# Jump to contact of a biased metal tip: comments in the margin

The statement under comment:

> A biased metal tip on a lever of stiffness $k$ approaches an oxide-coated metal. It rests where $k(Z-D)=B/D$, with $B=\pi\varepsilon_0RV^2$. It jumps to contact at $D_j=\sqrt{B/k}$. The base must be withdrawn beyond the point of the jump to free the tip. The area of the loop is lost energy. An oscillating lever does not stick if $kA$ exceeds the maximum attraction.

The question that the comments prepare: **if one of bias, polarity, stiffness, tip radius, oxide thickness or amplitude demand is changed, which way do the two jumps and the lost energy move, and by how much?**

## Comments on the statement

**"approaches an oxide-coated metal": which distance is $D$?**
Let $g$ be the open gap between the tip apex and the oxide surface, $t$ the oxide thickness and $\varepsilon_r$ its relative permittivity. The oxide carries no free charge and no current. The displacement is then continuous, and a potential difference $V$ gives the field $V/(g+t/\varepsilon_r)$ in the open gap. The electrical gap is therefore

$$D=g+s,\qquad s=t/\varepsilon_r .$$

Contact means $g=0$, hence $D=s$ and not $D=0$. The attraction stays finite there, which the release of the tip will need.

**"$B/D$": where does the first power come from?**
Take a smooth apex of radius $R\gg D$ and treat each ring of it as a piece of a parallel-plate capacitor. At lateral distance $r$ the electrical gap is $D+u$ with $u=r^2/(2R)$, and the attraction per area is $\varepsilon_0V^2/[2(D+u)^2]$. Since $r\,dr=R\,du$, the total attraction is

$$2\pi R\int_0^\infty\frac{\varepsilon_0V^2}{2(D+u)^2}\,du=\frac{\pi\varepsilon_0RV^2}{D}=\frac{B}{D}.$$

The constant $B$ is an energy. The model contains this force, the lever and a hard oxide surface; van der Waals forces, adhesion and the field of the tip shank are left out.

**"rests where": signs and the second condition.**
$Z$ is the value that $D$ would have with the lever undeflected. A force is positive when it points away from the surface, so $F(D)=-B/D$ and equilibrium reads $k(Z-D)+F(D)=0$. At fixed $Z$ and $V$ the potential for the tip is

$$U(D)=\tfrac12k(Z-D)^2+B\ln(D/s).$$

Equilibrium is $U'=0$. Stability also needs $U''=k-B/D^2>0$, which is the condition $dF/dD<k$. It holds for $D>D_j=\sqrt{B/k}$.

**"jumps at $D_j$": where is the base at that moment?**
Equilibrium gives $Z=D+D_j^2/D$. This function has its minimum at $D=D_j$, with the value $Z_{\rm in}=2D_j$. For a smaller $Z$ there is no equilibrium in the open gap, and the tip runs to the oxide. The deflection at the jump is $Z_{\rm in}-D_j=D_j$, as large as the remaining electrical gap.

The ratio depends on the force law. For an attraction $B_n/D^n$ the same two conditions give

$$D_j=\left(\frac{nB_n}{k}\right)^{1/(n+1)},\qquad \text{deflection}=\frac{D_j}{n}.$$

A van der Waals sphere has $n=2$ and $B_2=HR/6$, with $H$ the Hamaker constant. Its deflection at the jump is $D_j/2$, and its $D_j$ varies as $k^{-1/3}$. The biased tip has $n=1$, and its $D_j$ varies as $k^{-1/2}$.

**"must be withdrawn beyond": how far?**
A jump requires $s<D_j$. In contact the gap is fixed at $s$, and the tip stays down until the lever pull $k(Z-s)$ equals the attraction $B/s$. This gives

$$Z_{\rm out}=s+\frac{D_j^2}{s},\qquad Z_{\rm out}-Z_{\rm in}=\frac{(D_j-s)^2}{s}.$$

The difference is positive, so release comes at a larger base height than capture. For a given $Z$ the two roots of $Z=D+D_j^2/D$ have the product $D_j^2$. At $Z_{\rm out}$ one root is $s$; the freed tip, once damped, rests at the other, $D=D_j^2/s$.

It helps to count base heights from the oxide surface, with $h=Z-s$ the open gap under an undeflected lever:

$$h_{\rm in}=2D_j-s,\qquad h_{\rm out}=\frac{D_j^2}{s}=\frac{B}{ks}.$$

**"the area is lost energy": which area, and whose energy?**
Plot the lever force $k(Z-D)$ against $Z$. The motor that moves the base does the net work $\oint k(Z-D)\,dZ$ in a cycle. The voltage source does none in total, because $V$ is fixed and the charge returns to its first value. The lever returns to its first state too, so the motor's net work has become heat. The ramp is taken as slow, with damping that settles the tip after each jump.

Between $Z_{\rm in}$ and $Z_{\rm out}$ the tip is at the outer root $D_+(Z)$ on approach and at $s$ on withdrawal. With $dZ=(1-D_j^2/D^2)\,dD$ the area is

$$E=k\int_{Z_{\rm in}}^{Z_{\rm out}}(D_+-s)\,dZ
=k\left[\frac{D^2}{2}-D_j^2\ln D\right]_{D_j}^{D_j^2/s}-k(D_j-s)^2 .$$

With $\sigma=s/D_j$ and $kD_j^2=B$ this becomes

$$E=B\,f(\sigma),\qquad f(\sigma)=\frac{1}{2\sigma^2}-\frac32+2\sigma-\sigma^2+\ln\sigma .$$

The sum of the drops in $U$ at the two jumps gives the same expression. The sign of any response follows from

$$f'(\sigma)=-\frac{(1-\sigma)^2(1+2\sigma+2\sigma^2)}{\sigma^3}.$$

Thus $f$ falls as $\sigma$ rises towards 1, where $f=0$ and the loop has closed.

**"$kA$ exceeds the maximum attraction": what does this secure?**
Hold the base at a fixed $Z$ and let the lever vibrate freely. Let $A$ be its deflection towards the surface at the lower turning point, counted from the undeflected position. The gap there is $D_t=Z-A\ge s$. The largest attraction in the accessible range is $B/s$, so $kA>B/s$ makes the total force at the turning point point outward.

It also keeps the force outward on the way back. For $Z\geq Z_{\rm in}$, with roots $D_+$ and $D_-=D_j^2/D_+$,

$$k(Z-D)-\frac BD=\frac{k\,(D_+-D)(D-D_-)}{D}.$$

The criterion implies $Z=D_t+A>s+B/(ks)=Z_{\rm out}$, and then $D_-<s$. The force is outward for every $D$ from $s$ up to $D_+$. The tip can therefore turn at a gap between $s$ and $D_j$, where a static lever has no stable rest. For a turning point at the oxide surface the criterion reads $A>B/(ks)=h_{\rm out}$: the amplitude must exceed the release height.

## The reference case

The model system has these assumed parameters: tip radius 200 nm, potential difference 2 V, stiffness 5 N/m, oxide thickness 4 nm and relative permittivity 4. They give $s=$ 1.00 nm and $D_j=$ 2.11 nm. The tip is captured at $h_{\rm in}=$ 3.22 nm and released at $h_{\rm out}=$ 4.45 nm. One cycle costs 97.5 eV.

Each change below starts from this case and leaves the other parameters alone.

## Comments on the changes

**Change 1: the bias is doubled.**
*Reasoning.* $B$ grows fourfold and $D_j$ twofold. Capture moves outward by more than a factor of 2, because the fixed $s$ is subtracted from a doubled $2D_j$. Release moves outward by a factor of 4. The loss grows by more than 4: the factor $B$ supplies 4, and $f$ rises because $\sigma$ is halved.

*Calculation.* $h_{\rm in}$ becomes 7.44 nm and $h_{\rm out}$ becomes 17.8 nm. The loss rises to 3540 eV, a factor of 36.3. A rule "loss follows $V^2$" would miss the change of shape of the loop.

**Change 2: the applied voltage is reversed.**
*Reasoning.* The force contains $V^2$, so a reversal of $V$ itself changes nothing. But $V$ is the potential difference across the gap. With a contact potential difference $V_c$ it is $V=V_a-V_c$, where $V_a$ is the applied voltage. For positive $V_a>V_c>0$, reversal raises $|V|$ from $V_a-V_c$ to $V_a+V_c$. Both jumps move outward and the loss grows.

*Calculation.* Let $V_c$ be an assumed 0.2 V. The reference case then has $V_a=$ 2.20 V, and reversal gives $|V|=$ 2.40 V. $D_j$ grows by the factor 1.20, and $h_{\rm out}$ by its square, 1.44. The loss becomes 282 eV.

**Change 3: the lever is made twice as stiff.**
*Reasoning.* $D_j$ falls by $\sqrt2$, so the tip can be brought closer before it jumps. The attraction at the moment of capture is $B/D_j=\sqrt{kB}$, and it *rises* by $\sqrt2$. A stiffer lever postpones the jump to a place where the pull is stronger. The release force $B/s$ does not contain $k$ and stays. The release height $B/(ks)$ is halved, since the same force needs half the deflection. $B$ is unchanged and $\sigma$ rises, so the loss falls.

*Calculation.* The force at capture goes from 10.5 nN to 14.9 nN, while the release force remains 22.3 nN. The loss drops to 14.5 eV. The loop closes when $D_j=s$, that is at $k=B/s^2=$ 22.3 N/m. From there on the lever follows the tip to the oxide without a jump.

Release comes at a larger base height than capture, but the difference shrinks as the lever is made stiffer. The two heights are plotted against $k$ for a tip radius of 200 nm, a potential difference of 2 V and $s=$ 1.00 nm. Both fall, $h_{\rm out}$ faster than $h_{\rm in}$, and they meet at the right-hand end, where the loop closes.

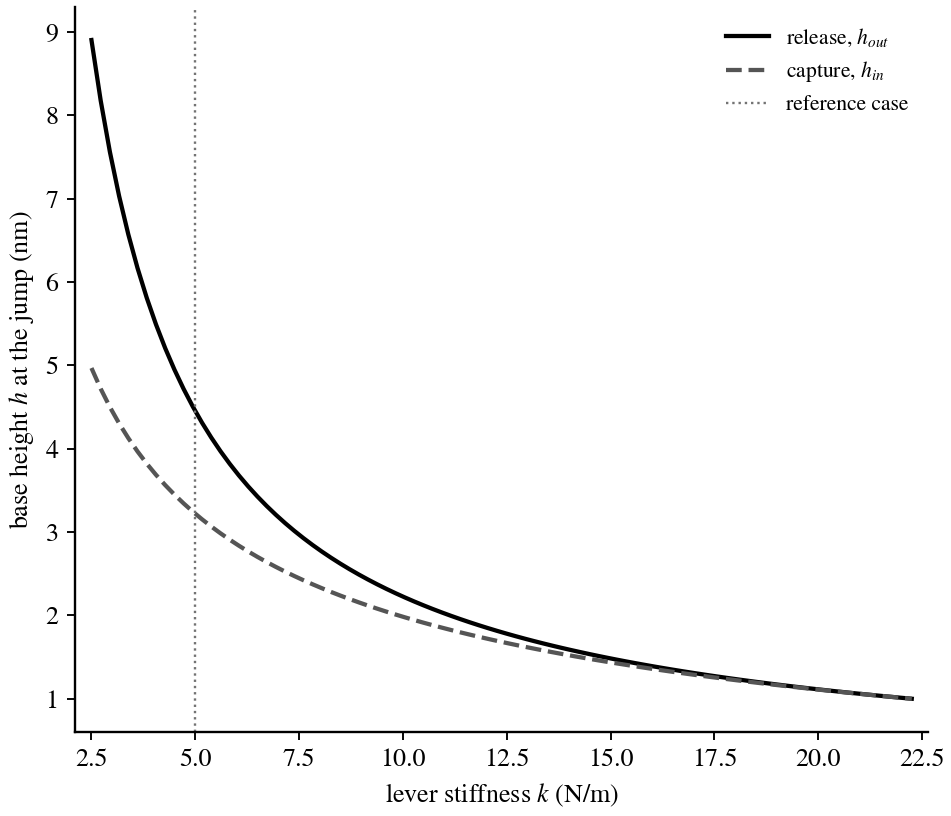

**Change 4: the tip radius is doubled, or else the stiffness is halved.**
*Reasoning.* Base heights depend on $B$ and $k$ through $D_j^2=B/k$ alone. Doubling $R$ and halving $k$ double this ratio alike, so the two changes put both jumps at the same places. A record of base positions cannot tell them apart. Forces and energies can: at equal $\sigma$ the loss is proportional to $B$, and $B$ has doubled in the first case and not in the second.

*Calculation.* In both cases $h_{\rm in}=$ 4.97 nm and $h_{\rm out}=$ 8.90 nm. The loss is 671 eV with the larger tip and 335 eV with the softer lever.

**Change 5: the oxide is made thicker.**
*Reasoning.* $D_j$ does not contain $t$. The jump comes at the same *electrical* gap, but more of that gap is now oxide. The open gap at capture, $D_j-s$, shrinks by the increase of $s$, and so does $h_{\rm in}=2D_j-s$. The release force $B/s$ and the release height $B/(ks)$ fall in inverse proportion to $t$. $B$ is unchanged and $\sigma$ rises, so the loss falls.

*Calculation.* For an assumed new thickness of 6 nm, $s$ becomes 1.50 nm. The open gap at capture goes from 1.11 nm to 0.610 nm. The release force falls to 14.8 nN and the loss to 8.95 eV. A higher permittivity at fixed thickness lowers $s$ and acts in the opposite direction.

**Change 6: the bias is doubled under a vibrating lever.**
*Reasoning.* For a turning point at the oxide surface the amplitude must exceed $B/(ks)$. This bound varies as $V^2$, whereas $D_j$ varies as $|V|$. An amplitude that is merely doubled along with $D_j$ can therefore fail. Doubling the stiffness as well would bring the bound back by half.

*Calculation.* The bound rises from 4.45 nm to 17.8 nm. With both bias and stiffness doubled it is 8.90 nm.

## The responses side by side

| Case | $h_{\rm in}$ (nm) | $h_{\rm out}$ (nm) | Release force (nN) | Loss per cycle (eV) |
|---|---|---|---|---|
| reference | 3.22 | 4.45 | 22.3 | 97.5 |
| bias doubled | 7.44 | 17.8 | 89.0 | 3540 |
| applied voltage reversed | 4.06 | 6.41 | 32.0 | 282 |
| stiffness doubled | 1.98 | 2.23 | 22.3 | 14.5 |
| radius doubled | 4.97 | 8.90 | 44.5 | 671 |
| stiffness halved | 4.97 | 8.90 | 22.3 | 335 |
| oxide thicker | 2.72 | 2.97 | 14.8 | 8.95 |

The column $h_{\rm out}$ is also the electrical gap $D_j^2/s$ at which the freed tip comes to rest. Its largest entry is below a tenth of the tip radius, in keeping with the premise $R\gg D$ at both jumps.